Welton's fluctuation estimate of the Lamb shift and its Z⁴ scaling

The vacuum fluctuations of the electric field displace an electron that is bound to a nucleus of charge Ze. The displacement smears the Coulomb potential and raises an ns level by

ΔE(ns) = (4α/3π)(Zα)⁴ mc² L/n³,

where L is the logarithm of the ratio of the largest to the smallest wave number that takes part, and has the leading term ln[(Zα)⁻²]. Each comment below supplies one step on the way to this line.

1. On symbols and signs

SI units are used. The electron has charge −e and mass m. The fine-structure constant is α = e²/(4πε₀ħc), and ƛ = ħ/(mc) is the reduced Compton wavelength. The position vector of the electron is x, and r = |x|. The symbol V stands for a potential energy:

V = −Ze²/(4πε₀r) = −Zαħc/r.  (1)

The Hamiltonian is H = p²/(2m) + V, and its natural length is a = ƛ/(Zα). Both ħ²/(ma²) and Zαħc/a equal (Zα)²mc². With ρ = r/a, the Hamiltonian and its bound levels are therefore

H = (Zα)²mc² (−½∇_ρ² − 1/ρ),  E_n = −(Zα)²mc²/(2n²).  (2)

A positive ΔE means that the level rises and the electron is less tightly bound. Plain brackets ⟨…⟩ denote an average over the vacuum state of the field, and ⟨…⟩_ψ an expectation value in the electron state ψ. The abbreviation Λ = ln[(Zα)⁻²] is used throughout.

2. On what is assumed

P1. A single nonrelativistic electron, with spin left out, moves in the field of a fixed point nucleus, and Zα ≪ 1.

P2. The transverse electromagnetic field is a set of independent quantum oscillators, each in its ground state.

P3. A mode with wave number k between k_min and k_max displaces the electron as it would displace a free charge. The force is the electric force, evaluated at the undisplaced position. Modes outside this band are discarded. The total displacement is the vector δr.

P4. The electron keeps its unperturbed wave function ψ and feels V averaged over the distribution of δr. The level shift is taken to first order in the difference between this average and V.

P5. The limits of the band are

ħck_max = ξ mc²,  ħck_min = η (Zα)²mc².  (3)

The positive pure numbers ξ and η are assumed parameters of the model. They are independent of Z and satisfy η(Zα)² < ξ, so that the band is not empty. Comments 9 to 11 give the reasons for the two energy scales in (3).

3. On the strength of the field in one mode

Enclose the field in a periodic box of volume Ω. A mode μ has a wave number k, a direction k̂, an angular frequency ω = ck and a real unit polarisation vector ε̂ perpendicular to k̂. Its electric field operator is

ℰ_μ = i C ε̂ [b exp(iφ) − b† exp(−iφ)],  φ = k k̂·x − ωt,

where b and b† are the lowering and raising operators, with [b, b†] = 1, and C is a real amplitude. In the ground state the averages of b, b†, bb, b†b† and b†b vanish, while ⟨bb†⟩ = 1. Hence ⟨ℰ_μ⟩ = 0 and ⟨ℰ_μ²⟩ = C², at every position and time.

The amplitude follows from the ground-state energy ħω/2. The electric and magnetic fields carry equal shares of it, so the electric share ε₀C²Ω/2 equals ħω/4. This gives

⟨ℰ_μ²⟩ = C² = ħω/(2ε₀Ω).  (4)

Different modes are independent and have zero mean, so ⟨ℰ_μ·ℰ_μ′⟩ = 0 for μ ≠ μ′. Mean squares can therefore be added mode by mode, with no cross terms.

4. On the response of the electron

By P3 the displacement caused by one mode obeys Newton's equation

m d²(δr_μ)/dt² = −e ℰ_μ.

The field oscillates at the frequency ω, and for the forced solution two time derivatives amount to a factor −ω². Thus

δr_μ = e ℰ_μ/(mω²),  ⟨δr_μ²⟩ = e²ħ/(2ε₀Ω m²ω³).  (5)

The unforced part of the motion is the orbital motion, which P4 assigns to ψ.

The forced motion has a kinetic energy and an energy of coupling to the field. Under P3 neither depends on V or on ψ. They move all bound levels and the ionisation threshold by the same amount and drop out of the binding energy. What remains is the change in the average potential energy.

5. On the origin of the logarithm

The box allows one wave vector in each volume (2π)³/Ω of wave-vector space, and each wave vector has two polarisations. The number of modes in a shell of thickness dk is

2 × Ω × 4πk² dk/(2π)³ = Ω k² dk/π².

Multiply this by (5), put ω = ck and integrate over the band. The volume Ω cancels:

⟨δr²⟩ = [e²ħ/(2π²ε₀m²c³)] ∫ dk/k, from k_min to k_max.

With e² = 4πε₀ħcα the bracket becomes (2α/π)ħ²/(m²c²), so that

⟨δr²⟩ = (2α/π) ƛ² L,  L = ln(k_max/k_min).  (6)

The integrand 1/k is the product of three factors: k² from the number of modes, k from the mean square field and k⁻⁴ from the squared response. Every doubling of k adds the same amount, (2α/π)ƛ² ln 2, to ⟨δr²⟩. The integral diverges at both ends if the band is opened, which is why P3 needs two limits.

6. On the factor 1/6

The factor contains a 1/2 from Taylor's theorem and a 1/3 from isotropy. For the second, note that k̂ and the two polarisation vectors form an orthonormal triad. With Cartesian indices i and j, the sum of ε̂_i ε̂_j over the two polarisations is therefore δ_ij − k̂_i k̂_j. The average of k̂_i k̂_j over directions is δ_ij/3, so the polarisation sum averages to (2/3)δ_ij, or δ_ij/3 for each mode. It follows that

⟨δr_i⟩ = 0,  ⟨δr_i δr_j⟩ = σ² δ_ij,  σ² = ⟨δr²⟩/3.  (7)

For a smooth potential, Taylor's theorem gives, to second order in the displacement,

V(x + δr) = V(x) + Σ_i δr_i ∂_iV + ½ Σ_ij δr_i δr_j ∂_i∂_jV.

On averaging, the linear term vanishes by (7), and the double sum collapses to σ²∇²V. The potential changes by ½σ²∇²V, and P4 gives the shift

ΔE = (1/6) ⟨δr²⟩ ⟨∇²V⟩_ψ.  (8)

Comment 8 justifies this formula for the Coulomb potential, which is singular at the origin.

7. On why s states are singled out

Poisson's equation for a point charge reads ∇²(1/r) = −4πδ³(x). Applied to (1), it gives

∇²V = 4πZαħc δ³(x),  ⟨∇²V⟩_ψ = 4πZαħc |ψ(0)|².  (9)

The minus sign of the attractive potential and the minus sign in Poisson's equation cancel, so the shift (8) cannot be negative. It is a contact term, set by the electron density at the nucleus.

A bound state with orbital angular momentum l behaves as rˡ near the origin. For l ≥ 1 the density there is zero, and so is the shift (8). For l = 0 the normalised eigenfunctions of (2) are

ψ_ns = (πn³a³)^(−1/2) exp(−r/(na)) 𝓛(2r/(na))/n,

where 𝓛 is the associated Laguerre polynomial of degree n − 1 and upper index 1, in the convention 𝓛(0) = n. Hence

|ψ_ns(0)|² = 1/(πn³a³) = (Zα)³/(πn³ƛ³).  (10)

Insert (10) in (9) and use ħc = mc²ƛ:

⟨∇²V⟩_ψ = 4(Zα)⁴mc²/(n³ƛ²).  (11)

In the product of (6) and (11) the Compton wavelength cancels, and the numerical factors combine as (1/6) × 2 × 4 = 4/3. Equation (8) becomes

ΔE(ns) = (4α/3π)(Zα)⁴ mc² L/n³.  (12)

8. On expanding a potential at its singularity

The whole of (12) comes from the point r = 0, where V has no Taylor series. The average over δr can, however, be carried out without any expansion.

By (5), each mode contributes a displacement proportional to one coordinate of an oscillator in its ground state, and that coordinate has a Gaussian distribution. A sum of independent Gaussian variables is Gaussian. With the moments (7), the probability density for a displacement of length s is

g(s) = (2πσ²)^(−3/2) exp(−s²/(2σ²)).

The averaged potential ⟨V⟩ is the convolution of V with g. By (9) it satisfies ∇²⟨V⟩ = 4πZαħc g(r), the equation for a nuclear charge spread into a Gaussian cloud. The solution that is finite at the origin and vanishes at infinity is

⟨V⟩ = −(Zαħc/r) erf(r/(√2 σ)),

as one verifies with the radial Laplacian (1/r) d²(r⟨V⟩)/dr². In terms of erfc = 1 − erf, the change in the potential is

δV = ⟨V⟩ − V = (Zαħc/r) erfc(r/(√2 σ)).  (13)

This is positive at every r and falls off on the length σ. Smearing makes the well shallower, and that is the reason why the level rises.

Let D(r) be |ψ|² averaged over directions, and substitute r = √2 σy. The first-order shift produced by (13) is

ΔE_s = 8πZαħc σ² ∫₀^∞ y erfc(y) D(√2 σy) dy.  (14)

Two moments are needed. Each follows from one integration by parts, since the derivative of erfc(y) is −(2/√π) exp(−y²):

∫₀^∞ y erfc(y) dy = 1/4,  ∫₀^∞ y² erfc(y) dy = 1/(3√π).

The density D is bounded and continuous and depends on r through r/a. As σ/a → 0, the integral in (14) therefore tends to D(0)/4, and the shift at order σ² is 2πZαħcσ²|ψ(0)|². With σ² = ⟨δr²⟩/3 this is the result of (8) and (9). Formula (8) thus holds for the Coulomb potential as the leading term in σ/a.

For the 1s state the remainder can be bounded. Here D(r) = D(0) exp(−2r/a), and the ratio of (14) to (12) is

Q = 4 ∫₀^∞ y erfc(y) exp(−2√2 σy/a) dy.

For z > 0 the function exp(−z) lies between 1 − z and 1. The two moments then give

1 − [8√2/(3√π)] σ/a < Q < 1,  with σ/a = Zα √(2αL/(3π)).  (15)

The expression for σ/a follows from (6), (7) and a = ƛ/(Zα).

9. On the upper limit of the band

A mode of wave number k exchanges the momentum ħk with the electron. For an electron initially at rest, the nonrelativistic recoil speed ħk/m reaches c at k = 1/ƛ. Premise P1 thus confines the treatment to wave numbers up to the order of 1/ƛ, and P5 ends the band at k_max = ξ/ƛ. Discarding the higher modes is a premise, and ξ expresses the freedom in placing the edge.

With this limit, the conditions behind P3 can be written down. In a plane wave the magnetic field is 1/c times the electric field, so the magnetic force of a mode on an electron of speed v is at most v/c times its electric force. By the virial theorem, the root-mean-square orbital speed is Zαc/n. The mean square speed of the forced motion follows on weighting the integrand of (6) with ω² = c²k²:

⟨δv²⟩ = (α/π) c²ƛ² (k_max² − k_min²) < (α/π) ξ²c².

The electric force is the dominant one when Zα and ξ√(α/π) are both small compared with 1.

Evaluating the field at the undisplaced position requires the phase of a mode to change little over the distance δr. The shortest wavelength sets the strictest condition, and by (6) it is

k_max √⟨δr²⟩ = ξ √(2αL/π) ≪ 1.  (16)

10. On the lower limit of the band

The divergence of (6) at small k comes from treating the electron as free at all frequencies. The effect of binding can be derived for the 1s state. For this comparison keep P1 and P2, and replace P3 and P4 by second-order perturbation theory in the coupling (e/m)A·p. The vector potential A is taken at the nucleus (the dipole form), and all photon energies u = ħck from 0 to K = ξmc² are included. In the dipole form the term e²A²/(2m) is the same for every electron state and drops out of the binding energy.

Label the other eigenstates of H by ν, with sums understood to include the continuum. Let U_ν = E_ν − E₁ be the excitation energy and p_ν the matrix element of the vector p between ν and the 1s state. The diagonal element of p vanishes because the 1s function is real.

Since ℰ = −∂A/∂t, the amplitude of A in one mode is C/ω, and by (4) its square is ħ/(2ε₀Ωω). An intermediate state with the electron in ν and one photon present lies U_ν + u above the initial state. There are Ωk²dk/(2π²) wave vectors in a shell, and by comment 6 the polarisation sum of |ε̂·p_ν|² averages to (2/3)|p_ν|². The second-order energy is therefore

E⁽²⁾ = −[2α/(3πm²c²)] Σ_ν |p_ν|² ∫₀^K u du/(u + U_ν).

For a free electron, p does not connect states of different energy, and the fraction u/(u + U_ν) is replaced by 1. The energy is then −[2α/(3πm²c²)]Kp². Being proportional to p², it amounts to a change of the mass in the kinetic energy. We take m to be the observed mass, which already contains this change, and so subtract the 1s expectation value of the free term. Completeness gives ⟨p²⟩_ψ = Σ_ν |p_ν|², and 1 − u/(u + U_ν) = U_ν/(u + U_ν). The shift of the bound electron is left as

ΔE_b = [2α/(3πm²c²)] Σ_ν |p_ν|² U_ν ∫₀^K du/(u + U_ν).  (17)

A sum rule connects this with (8). Differentiating (H − E₁)ψ = 0 with respect to x_i gives (H − E₁)∂_iψ = −(∂_iV)ψ. Multiply by ħ²∂_iψ, sum over i and integrate over space. By completeness the left side is Σ_ν |p_ν|²U_ν. On the right, write ψ∇ψ = ½∇(ψ²) and integrate by parts:

Σ_ν |p_ν|² U_ν = −ħ² ∫ ψ ∇ψ·∇V d³x = (ħ²/2) ⟨∇²V⟩_ψ.  (18)

Define the weight w_ν as |p_ν|²U_ν divided by this sum. Every U_ν is positive for the ground state, so the weights are non-negative and add up to 1. Carrying out the integral in (17) gives

ΔE_b = (1/6) (2α/π) ƛ² L_b ⟨∇²V⟩_ψ,  L_b = Σ_ν w_ν ln(1 + K/U_ν).  (19)

This is (8) combined with (6), with the same prefactor and with L_b in the place of L. Binding has turned du/u into du/(u + U_ν). Photon energies well above U_ν contribute as they do for a free electron, whereas the whole range from 0 to U_ν contributes the finite amount ln 2. The excitation energies of the atom supply the lower limit.

11. On why that limit is not the inverse size of the atom

By (2), U_ν = (Zα)²mc² d_ν, where the numbers d_ν do not depend on Z. Nor do the weights, because a change of Z multiplies all the products |p_ν|²U_ν by a common factor. The lowest excitation leads to n = 2, so d_ν ≥ 1/2 − 1/8 = 3/8. Since (Zα)⁻² = exp Λ, equation (19) gives

L_b = Σ_ν w_ν ln[1 + (ξ/d_ν) exp Λ] ≤ ln[1 + (8ξ/3) exp Λ].  (20)

Divide by Λ and let Λ grow. Each logarithm in the sum, divided by Λ, tends to 1. For Λ ≥ 1 all these ratios lie below one common constant, by the inequality d_ν ≥ 3/8. As the weights add up to 1, the dominated convergence theorem yields

L_b/Λ → 1 as Zα → 0.  (21)

The band limits (3) give

L = ln[ξ/(η(Zα)²)] = Λ + ln(ξ/η),  (22)

so L/Λ has the same limit as L_b/Λ. The choice k_min = 1/a would instead give L = Λ/2 + ln ξ, with the limit 1/2, in conflict with (21). The reason is that a mode with k = 1/a has the frequency c/a, which exceeds the orbital frequency scale (Zα)²mc²/ħ = Zαc/a by the factor 1/(Zα). Such a mode already lies in the range where the electron responds as a free charge.

For excited s states, P5 adopts the same form of k_min as a premise, since by (2) all their excitation energies scale as (Zα)²mc² too.

12. On what the estimate fixes in F(Zα)

Define the dimensionless function F by

ΔE = (α/π)(Zα)⁴ mc² F(Zα)/n³.  (23)

Comparison with (12), together with (22), gives for an s level

F(Zα) = (4/3) L = (4/3) ln[(Zα)⁻²] + (4/3) ln(ξ/η).  (24)

This result holds under P1 to P5, with the conditions of comment 9 and with σ ≪ a. The factor standing in front of F in (23) and the coefficient 4/3 of the logarithm are independent of ξ and η. The additive constant in (24) is set by the assumed ratio ξ/η: doubling that ratio adds (4/3) ln 2 to F at every Z. For ξ = η the constant vanishes and L = ln[(Zα)⁻²].

The levels 2s and 2p coincide in (2). The contact shift raises the first and leaves the second in place, so the model separates them by (α/6π)(Zα)⁴mc²L.

13. On counting the powers of Z

One power of Z comes from the strength of the source in (9). Three more come from the density at the nucleus in (10), because each linear dimension of the orbital shrinks as 1/Z. The remaining factor α in (23) carries no Z: it comes from (6) and measures the coupling of the electron to the radiation field.

The mean square displacement depends on Z through k_min, and by (22) dL/d(ln Z) = −2. Treating Z as a continuous variable in (12), the local exponent of the shift is

d(ln ΔE)/d(ln Z) = 4 − 2/L.  (25)

The shift is thus Z⁴ times a logarithm that decreases with Z, because a more tightly bound electron responds freely to a narrower band of modes. Dividing (12) by the binding energy from (2) gives

ΔE/|E_n| = (8α/3π)(Zα)² L/n,  (26)

so the relative shift scales as Z²L.

14. The numbers for the 1s level of C⁵⁺

Take Z = 6 and n = 1, with the assumed values ξ = 1 and η = 1. The results are those of the model with this choice of band.

Here Zα = 0.04378, the orbital length is a = 8.82 pm, and the binding energy from (2) is 490 eV. The band (3) runs from a photon energy of 980 eV to one of 511 keV, so that L = 6.257.

Equation (6) gives ⟨δr²⟩ = 0.004335 pm², a root-mean-square displacement of 0.0658 pm. The quantities required to be small in comment 9 are, besides Zα, ξ√(α/π) = 0.048 and k_max√⟨δr²⟩ = 0.17. Equation (11) gives ⟨∇²V⟩_ψ = 50.37 eV/pm².

One sixth of the product of ⟨δr²⟩ and ⟨∇²V⟩_ψ is the shift. In the form (23) it is the energy (α/π)(Zα)⁴mc² = 4.362 meV multiplied by F = 8.343:

ΔE(1s) = 36.4 meV.

The level is raised by the fraction 7.43 × 10⁻⁵ of its binding energy, and the local exponent (25) is 3.68.

The smearing length satisfies σ/a = 0.00431, so (15) places Q between 0.9908 and 1. Numerical integration gives Q = 0.9909: the shift from the full smeared potential (13) lies 0.91 per cent below the contact value. The choice of band has a larger effect. Doubling or halving ξ/η moves the shift up or down by 4.03 meV, which is 11 per cent of it. Finally, (19) and (20) bound the second-order shift of the bound electron, for the same ξ and with no use of η, from above by 42.1 meV, and the fluctuation estimate of 36.4 meV lies below this bound.

The plot below shows F from (24), the 1s shift with the factor (α/π)(Zα)⁴mc² divided out, against Z on a logarithmic axis, for ξ = 1 and three values of η, together with the upper bound from (19) and (20) in the same units. A pure Z⁴ law would give a horizontal line; instead F falls with the slope −8/3 in ln Z, and halving or doubling η only moves the line up or down by (4/3) ln 2 = 0.92. The bound, which does not involve η, runs almost parallel to the three lines and above them, because it has the same leading logarithm.

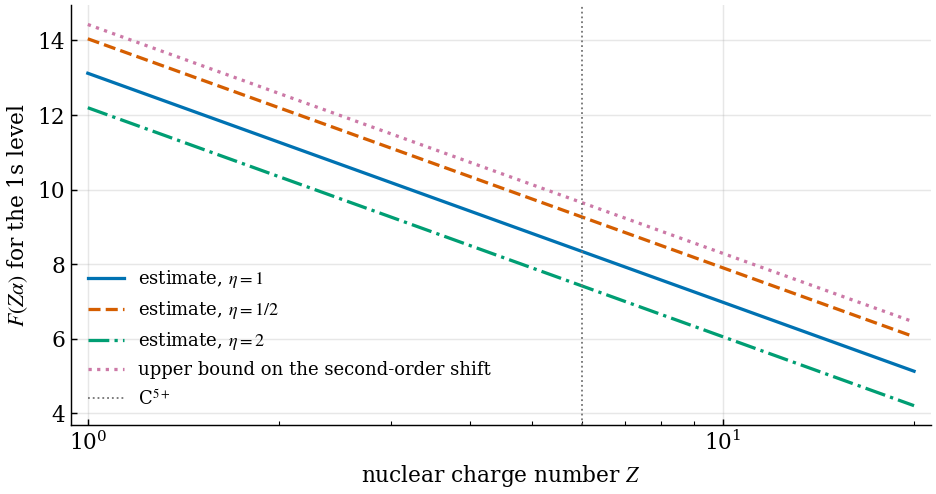

